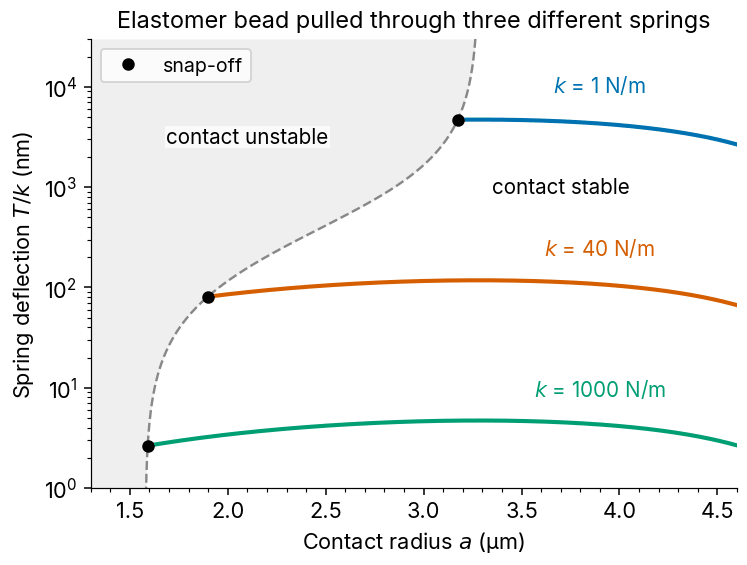

Calculated pull-off of a soft bead (radius $R=20$ µm, reduced modulus $E^*=2$ MPa, work of adhesion $w=50$ mJ/m²) in the JKR model. Pulling runs right to left, and each contact survives until its black dot.

The dots are oddly spaced. Going from blue to orange, 40 times stiffer, keeps the contact alive over roughly another 1.3 µm of radius. Going from orange to green, 25 times stiffer again, adds only about 0.3 µm. Why does stiffness stop paying?

Idea: left of the crest, the tension drops as the bead is pulled further, so the contact acts as a spring of negative stiffness. The real spring holds it only while $k$ exceeds the size of that stiffness, which in JKR is

$$K(a)=2E^*a\,\frac{3-x}{x-1},\qquad x=\left(\frac{a}{a_D}\right)^{3/2},$$

where $a_D=1.578$ µm is the snap radius for an infinitely stiff machine.

Test on the orange dot, $a\approx1.9$ µm:

- $x\approx(1.9/1.578)^{3/2}\approx1.32$
- $2E^*a\approx7.6$ N/m
- $K\approx7.6\times1.68/0.32\approx40$ N/m

That is the orange spring. The blue dot, put through the same formula, gives roughly 1 N/m. And $K$ diverges at $a_D$, which is why the dashed boundary turns vertical at lower left: there, even a huge increase in $k$ buys almost no radius.

So which spring do I mount? Suppose I can read deflection to 1 nm.

- **Blue, for the work of adhesion.** Its dot sits practically on the crest, so the snap force is the maximum tension, $\tfrac32\pi wR$. Dot height times $k$, divided by $\tfrac32\pi R$, gives $w$ directly. The price is that the falling branch is lost, and the readout needs micrometres of range.
- **Orange, for the force on the falling branch.** From crest to dot the deflection drops by nearly 40 nm, some 40 times my reading error, and most of the accessible shrinkage is covered.
- **Green, for the smallest contact.** It's the choice if I image the contact through a transparent flat and don't need the force. Its whole crest-to-dot drop is only about twice my reading error.

One catch before ordering the stiff spring: $k$ has to include the bead's mount. Glued on a patch of 5 µm radius, the bead has a mount stiffness of roughly $2E^*\times5$ µm $=20$ N/m. In series with 1000 N/m that leaves

$$\frac{20\times1000}{1020}\approx19.6\ \text{N/m},$$

so the "green" experiment would snap to the *right* of the orange dot. Broader glue patch first, stiffer spring second.